\section*{Response of the valley splitting at a single sharp interface}

\paragraph{Question.}
An electron in an accumulation-mode Si/SiGe device is pressed against one interface by a field $F$, which is swept from 1 to 10 MV/m at fixed occupation. In which direction, and by how much, does its valley splitting $E_v$ change (a) over the sweep, (b) if the barrier height is doubled, (c) if the mass is doubled, (d) if the step is split into two half steps, (e) if a second interface closes the well, and (f) if a sheet of electrons is added? Change (e) is made at the low end of the sweep, and changes (b), (c), (d) and (f) at a reference field of 5 MV/m.

\paragraph{The model.}
Let $e>0$, with silicon at $z>0$ and the barrier at $z<0$. The real envelope $\psi$, whose density $\rho=\psi^2$ integrates to one, is the lowest interface state of
\begin{equation}\label{eq:env}
-\frac{\hbar^2}{2m}\psi''+V\psi=E\psi,\qquad V=U(z)+eFz,
\end{equation}
where $U=U_0$ for $z<0$ and $U=0$ for $z>0$. The mass $m$ along $z$ is the same on both sides, so $\psi$ and $\psi'$ are continuous. The two valleys at $\pm k_0$ share this envelope and are coupled, to first order, by the band offset:
\begin{equation}\label{eq:coupling}
\Delta=B\int U\rho\,e^{iqz}\,dz,\qquad q=2k_0,\qquad E_v=2|\Delta|.
\end{equation}
The Bloch factor $B$ is a positive constant that stands for the overlap of the periodic parts of the two Bloch functions. The factor 2 arises because a two-level matrix with diagonal entries $E$ and coupling $\Delta$ has eigenvalues $E\pm|\Delta|$.

The assumed parameters are a mass of 0.9 electron masses, $k_0=$ 10 nm$^{-1}$, $U_0=$ 150 meV and $B=$ 1. All numerical results belong to this model. The electron's own charge is left out of the field until change (f).

\paragraph{Where the envelope ends.}
A uniform field makes $V$ fall without limit towards the gate, so Eq.~\eqref{eq:env} has no bound state on the whole line. We keep the solution that decays into the barrier and restrict it to $z>-t$, with an assumed depth $t=$ 5 nm. Define
\begin{equation}
\ell=\left(\frac{\hbar^2}{2meF}\right)^{1/3},\qquad u=\frac{U_0}{eF\ell},\qquad \eta=\frac{E}{eF\ell}.
\end{equation}
The envelope is proportional to the Airy function $\mathrm{Ai}(z/\ell-\eta)$ in silicon and to $\mathrm{Bi}(z/\ell+u-\eta)$ in the barrier. Continuity of $\psi'/\psi$ makes $\eta$ the lowest root of
\begin{equation}\label{eq:match}
\frac{\mathrm{Ai}'(-\eta)}{\mathrm{Ai}(-\eta)}=\frac{\mathrm{Bi}'(u-\eta)}{\mathrm{Bi}(u-\eta)}.
\end{equation}

\paragraph{The density at the step follows from a force balance.}
Consider $Q=(\hbar^2/2m)\psi'^2+(E-V)\rho$. Differentiating and using Eq.~\eqref{eq:env} gives $Q'=-V'\rho$, with $V'=eF-U_0\delta(z)$. Equal masses enter here: they make the first term of $Q$ continuous at the step. Integration from $-t$ to infinity gives
\begin{equation}
eF-U_0\rho(0)=Q(-t).
\end{equation}
At 10 MV/m both $|Q(-t)|/eF$ and $\rho(-t)/\rho(0)$ are below one part in a million. Dropping the terms at the cut from here on, we have
\begin{equation}\label{eq:force}
U_0\rho(0)=eF.
\end{equation}
The step pushes on the electron with the force $U_0\rho(0)$, and this force cancels that of the field.

\paragraph{Why the same force sets the splitting.}
Let $g$ be a decaying function that is smooth except at $z=0$, and write $[g]=g(0^+)-g(0^-)$. Repeated integration by parts gives the large-$q$ expansion
\begin{equation}\label{eq:jumps}
\int g\,e^{iqz}\,dz=\frac{i}{q}[g]+\left(\frac{i}{q}\right)^{2}[g']+\left(\frac{i}{q}\right)^{3}[g'']+\dots
\end{equation}
Take $g=U\rho$, and define $\kappa=\psi'(0)/\psi(0)$ and the barrier decay constant $\kappa_b=\sqrt{2m(U_0-E)}/\hbar$. The three jumps are $-U_0\rho(0)$ times $1$, $2\kappa$ and $2(\kappa^2+\kappa_b^2)$, so
\begin{equation}\label{eq:series}
\Delta=-\frac{iB}{q}\,U_0\rho(0)\left(1+\frac{i\kappa}{k_0}-\frac{\kappa^2+\kappa_b^2}{2k_0^2}+\dots\right).
\end{equation}
The first correction is imaginary and turns the phase of $\Delta$. In the modulus its square cancels the $\kappa^2$ of the next term. With Eq.~\eqref{eq:force},
\begin{equation}\label{eq:law}
E_v=B\,\frac{eF}{k_0}\,(1-\gamma+\dots),\qquad
\gamma=\frac{\kappa_b^2}{2k_0^2}=\frac{m(U_0-E)}{\hbar^2k_0^2}.
\end{equation}
For $\kappa,\kappa_b\ll k_0$ and $k_0\ell\gg1$ this is the linear law $E_v=BeF/k_0$, which contains neither $U_0$ nor $m$. At the reference field $\kappa_b/k_0=$ 0.174 and $\gamma=$ 1.52\,\%.

\paragraph{Which part depends on the definition of the coupling.}
At the step $\rho$ and $\rho'$ are continuous, while Eq.~\eqref{eq:env} gives $[\rho'']=-4mU_0\rho(0)/\hbar^2$. Adding a constant $C$ to $U$ in Eq.~\eqref{eq:coupling} therefore leaves the linear law intact and shifts $\gamma$ by $mC/\hbar^2k_0^2$. The corrections of order $\gamma$ below belong to our convention, in which $U$ is measured from the silicon band edge.

Adding $eFz$ to $U$ in the coupling contributes first through the jump $[(z\rho)''']=3[\rho'']$. Relative to the leading term this has magnitude $6/(q\ell)^3$, which is 0.018\,\% at the top of the sweep. The linear dependence on $F$ thus comes from the density that the field builds up at the step.

In (a) to (c), ``calculation'' means solving Eq.~\eqref{eq:match}, normalising with Eq.~\eqref{eq:force} and evaluating Eq.~\eqref{eq:coupling} by quadrature, without expansion in $1/k_0$.

\paragraph{(a) The field is swept.}
\emph{Reasoning.} The step must supply a force proportional to $F$, so the splitting rises tenfold, from 0.100 to 1 meV. The field also raises $E$, since $dE/dF=e\langle z\rangle$ and the mean position lies in the silicon. This reduces $\gamma$, so the ratio should slightly exceed ten.

\emph{Calculation.} The level rises from 7.61 to 32.3 meV. The splitting goes from 0.0984 to 0.986 meV, a ratio of 10.03.

\paragraph{(b) The barrier height is doubled.}
\emph{Reasoning.} The potential in Eq.~\eqref{eq:coupling} doubles, but the force to be balanced is unchanged, so $\rho(0)$ halves. The leading term does not respond. Because $E$ is small compared with $U_0$, $\gamma$ roughly doubles, and the splitting should fall by about the original $\gamma$, that is by 1.5\,\%.

\emph{Calculation.} The density at the step drops from 0.0333 to 0.0167 nm$^{-1}$. The splitting goes from 0.493 to 0.484 meV, a fall of 1.7\,\%.

\paragraph{(c) The mass is doubled on both sides.}
\emph{Reasoning.} The envelope contracts, since $\ell\propto m^{-1/3}$, but it also penetrates the barrier less. For $u\gg1$ the squared slope $\psi'(0)^2$ scales as $\ell^{-3}\propto mF$, and $\kappa^2$ scales as $mU_0$. The mass cancels in $\rho(0)=\psi'(0)^2/\kappa^2$, as Eq.~\eqref{eq:force} requires. Again the leading term is unchanged, $\gamma$ roughly doubles, and a fall of about 1.5\,\% is expected.

\emph{Calculation.} The length $\ell$ shrinks from 2.04 to 1.62 nm. The splitting becomes 0.485 meV, a fall of 1.5\,\%. The single-step results are:

\begin{center}
\begin{tabular}{lccccc}
\hline
Case & $F$ (MV/m) & $E$ (meV) & $\gamma$ (\%) & $BeF/k_0$ (meV) & $E_v$ (meV)\\
\hline
Low field & 1 & 7.61 & 1.68 & 0.100 & 0.0984\\
Reference & 5 & 21.1 & 1.52 & 0.500 & 0.493\\
High field & 10 & 32.3 & 1.39 & 1 & 0.986\\
$2U_0$ & 5 & 21.9 & 3.28 & 0.500 & 0.484\\
$2m$ & 5 & 17.0 & 3.14 & 0.500 & 0.485\\
\hline
\end{tabular}
\end{center}

\paragraph{What a second step does to the argument.}
Let $U$ jump by $[U]_j$ at $z_j$, for $j=1,2$. Step $j$ exerts the force $f_j=-[U]_j\,\rho(z_j)$ along $+z$, and integrating $Q'$ now gives
\begin{equation}\label{eq:sum}
f_1+f_2=eF.
\end{equation}
Each step contributes its own series of the form~\eqref{eq:jumps}. To first order in $\kappa_j/k_0$, where $\kappa_j=\psi'(z_j)/\psi(z_j)$, its contribution to $\Delta$ is $-(iB/q)f_je^{i\theta_j}$ with $\theta_j=qz_j+\kappa_j/k_0$. The forces add as real numbers in the balance and with phases in the coupling. With $\varphi=\theta_2-\theta_1$,
\begin{equation}\label{eq:two}
E_v=\frac{B}{k_0}\left|f_1+f_2e^{i\varphi}\right|
=\frac{B}{k_0}\sqrt{(eF)^2-4f_1f_2\sin^2\frac{\varphi}{2}}.
\end{equation}
To this order the sign of $f_1f_2$ decides the response. Steps that push the same way cannot raise the splitting above $BeF/k_0$, and steps that push against each other cannot lower it below that value.

For the calculations in (d) and (e), $\psi$ is a combination of Ai and Bi between the steps, with $\psi$ and $\psi'$ matched at both. It is normalised by Eq.~\eqref{eq:sum} and inserted in Eq.~\eqref{eq:coupling}.

\paragraph{(d) The step is split into two half steps.}
Set $U=U_0/2$ for $-d<z<0$, with an assumed $d=$ 0.1 nm, so that $z_1=0$ and $z_2=-d$.

\emph{Reasoning.} Both steps push the electron into the silicon, so the splitting falls. Since $\kappa_bd=$ 0.17 is small, take the density to be equal at the two steps. Then $f_1\approx f_2\approx eF/2$ and $|\varphi|\approx2k_0d$, and Eq.~\eqref{eq:two} multiplies the splitting by $|\cos k_0d|=$ 0.540. The predicted fall is 46\,\%. A sharp interface must therefore be sharp on the scale $1/k_0$.

\emph{Calculation.} The forces are $f_1=$ 2.91 and $f_2=$ 2.09 meV/nm, for which Eq.~\eqref{eq:two} gives 0.282 meV. The quadrature gives 0.278 meV, a fall of 44\,\% from the reference. This is less than predicted, in line with Eq.~\eqref{eq:two}: unequal forces have $4f_1f_2<(eF)^2$ and cancel less fully.

\paragraph{(e) A second interface closes the well.}
Add a barrier of height $U_0$ for $z>L$, with an assumed $L=$ 10 nm, so that $z_1=0$ and $z_2=L$. Its decaying tail is an Ai function, cut at the same depth $t$.

\emph{Reasoning.} The new step pushes towards the gate, so $f_2<0$ and the first step must supply $f_1=eF+|f_2|$. By Eq.~\eqref{eq:two} the splitting rises by an amount between zero and $2B|f_2|/k_0$, depending on $\varphi$. As a scale for $|f_2|$, take the force on the wall of a hard box at zero field, $\pi^2\hbar^2/mL^3=$ 0.836 meV/nm. This is comparable to $eF$ at 1 MV/m, so the rise can be a sizeable fraction of the splitting itself.

\emph{Calculation.} At that field $f_1=$ 1.25 and $f_2=$ −0.250 meV/nm, which limits the rise to 50\,\%. With $\sin^2(\varphi/2)=$ 0.43, Eq.~\eqref{eq:two} gives 0.124 meV. The quadrature gives 0.122 meV, a rise of 24\,\% over the single interface.

The curve for opposing forces never falls below the linear law, while those for forces that push the same way never rise above it, and only equal forces cancel fully, at $\varphi=\pi$. Each curve is Eq.~\eqref{eq:two} in units of $BeF/k_0$, plotted against $\varphi$ with the forces held fixed: at their values in (e) for 1 MV/m, at their values in (d) for 5 MV/m, or at $f_1=f_2$. The two quadrature results, placed at their phases reduced to the range from $0$ to $\pi$, lie just below their curves.

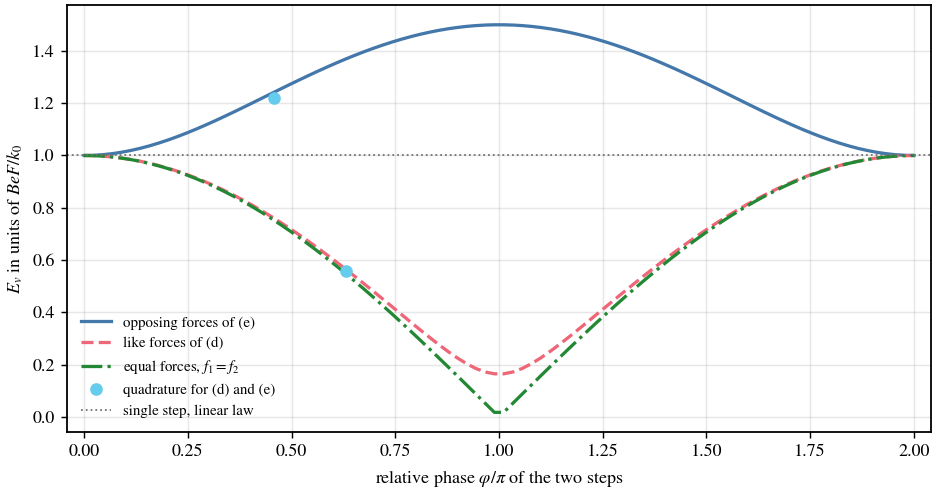

The proportionality to $F$ is lost. As $F\to0$ the two forces become opposite but stay finite, and Eq.~\eqref{eq:two} tends to $(2Bf_1/k_0)\,|\sin(\varphi/2)|$.

\paragraph{(f) The occupation is raised.}
Return to the single step and place a uniform sheet of density $n=$ 0.002 nm$^{-2}$ in the lowest envelope, treated in the Hartree approximation. The field $F$ on the gate side of the sheet is held fixed. For the permittivity $\varepsilon$ take 11.7 times $\varepsilon_0$, the compiled static value for silicon at 300 K (Ioffe Institute); the model uses it on both sides and at any temperature.

\emph{Reasoning.} By Gauss's law the field drops by $en/\varepsilon=$ 3.09 MV/m across the sheet. The reference field exceeds this drop, so the electrons remain confined. The step now balances the mean force of a field that is weaker than $F$, and the splitting falls by a fraction between zero and $en/\varepsilon F$, which is 62\,\%.

\emph{Calculation.} Let $N(z)=\int_{-t}^{z}\rho\,dz'$, so that the local field is $F-enN(z)/\varepsilon$. Since $\rho=N'$, the mean of $N$ is $\int N\,dN=1/2$ for any shape of the envelope. The force balance and the leading term of Eq.~\eqref{eq:series} give
\begin{equation}\label{eq:sheet}
U_0\rho(0)=e\left(F-\frac{en}{2\varepsilon}\right),\qquad
E_v=\frac{Be}{k_0}\left(F-\frac{en}{2\varepsilon}\right).
\end{equation}
At leading order the splitting goes from 0.500 to 0.345 meV, a fall of 31\,\%. For $F>en/\varepsilon$, a sweep at fixed occupation keeps the slope $Be/k_0$, and the sheet lowers the whole line by $Be^2n/(2\varepsilon k_0)=$ 0.155 meV.